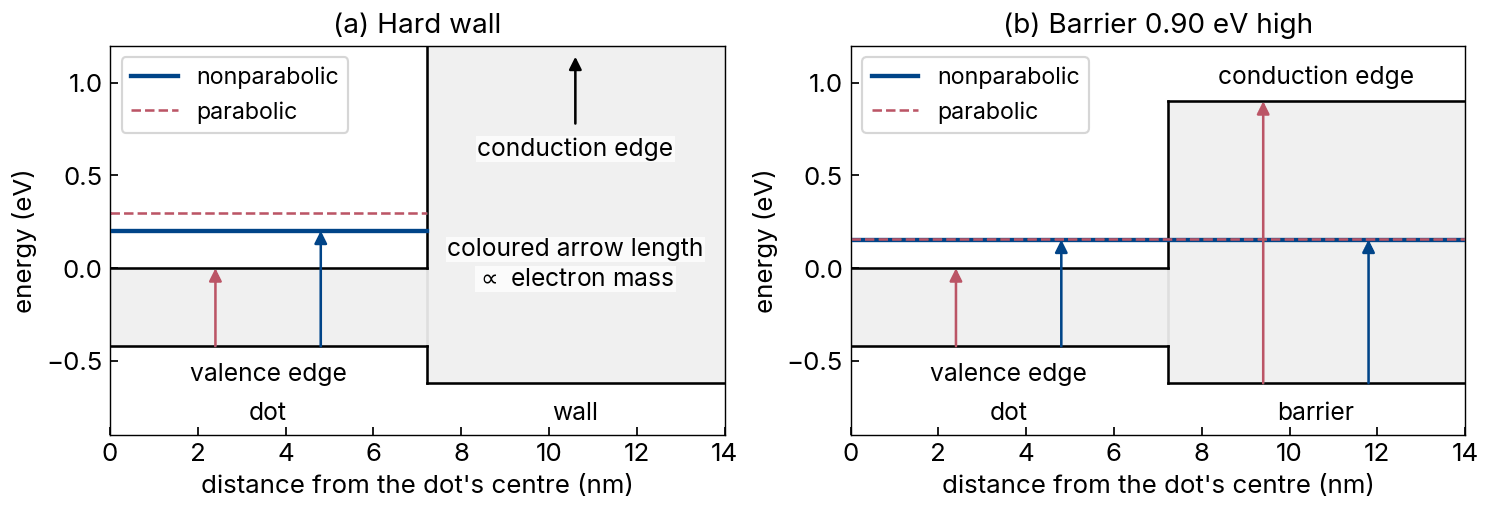

**Problem class.** An electron is confined in a narrow-gap dot. When does band nonparabolicity matter for its lowest level?

**Given.** The model is an unstrained InAs sphere, treated with two coupled bands and rough material parameters. The interband coupling is the same in dot and barrier, so the electron mass at any energy is proportional to the height above the local valence edge. The parabolic calculation fixes each mass at its own conduction edge. In (a), only the wall's conduction edge is raised without bound; its valence edge stays put.

**Step 1: hard wall.** The conduction envelope vanishes at the wall, which fixes the wave number in both descriptions. The level then scales as the inverse mass. In (a), the blue arrow is about 1.5 times as long as the red one. Divide the energy of the dashed level by this factor and you land on the solid one. Nonparabolicity removes about a third of the confinement energy.

**Step 2: finite barrier.** Now the envelope enters the barrier, and two masses count. From the arrows in (b):

- dot: $m_\text{blue}/m_\text{red}\approx0.57/0.42\approx1.4$
- barrier: $m_\text{blue}/m_\text{red}\approx0.77/1.52\approx0.5$

A heavier mass lowers the level and a lighter one raises it, so the corrections oppose each other. To size them, solve again with only one mass following the energy:

| Energy-dependent mass | Shift from parabolic level |
|---|---:|
| dot only | −0.020 eV |
| barrier only | +0.028 eV |
| both | −0.0015 eV |

The separate shifts do not simply add, because each changes the envelope and the energy at which the masses are evaluated. Together they leave about 1% of the confinement energy, hence the overlapping lines in (b).

**Step 3: cost of the hard wall.** Follow each line from (a) to (b). The dashed level falls about three times as far as the solid one. The error made by assuming a hard wall therefore depends strongly on the band description, even though the finite-barrier level hardly does.

**Step 4: range.** Shrink the dot and the level in (b) moves up. The blue arrow in the dot outgrows its red partner further, while the one in the barrier approaches its own. Both changes favour a net lowering. With the same barrier, the nonparabolic level lies 0.03 eV below the parabolic one at a radius of 3 nm, but about 0.001 eV above it at 10 nm.

**Result.** Nonparabolicity is a large effect behind the hard wall and still matters at 3 nm with the finite barrier. At 7.23 and 10 nm, with the masses drawn here, it is negligible on a 0.01 eV scale. So close a cancellation depends on the barrier's edge mass. Lower that from $0.087\,m_e$ to $0.07\,m_e$ in both calculations ($m_e$ is the free-electron mass), and the difference at 7.23 nm grows to 0.006 eV. That is no longer negligible on the same scale, though still far below the 0.10 eV lowering behind the hard wall. A buried, compressed dot needs its own gap and offset before the same test is applied.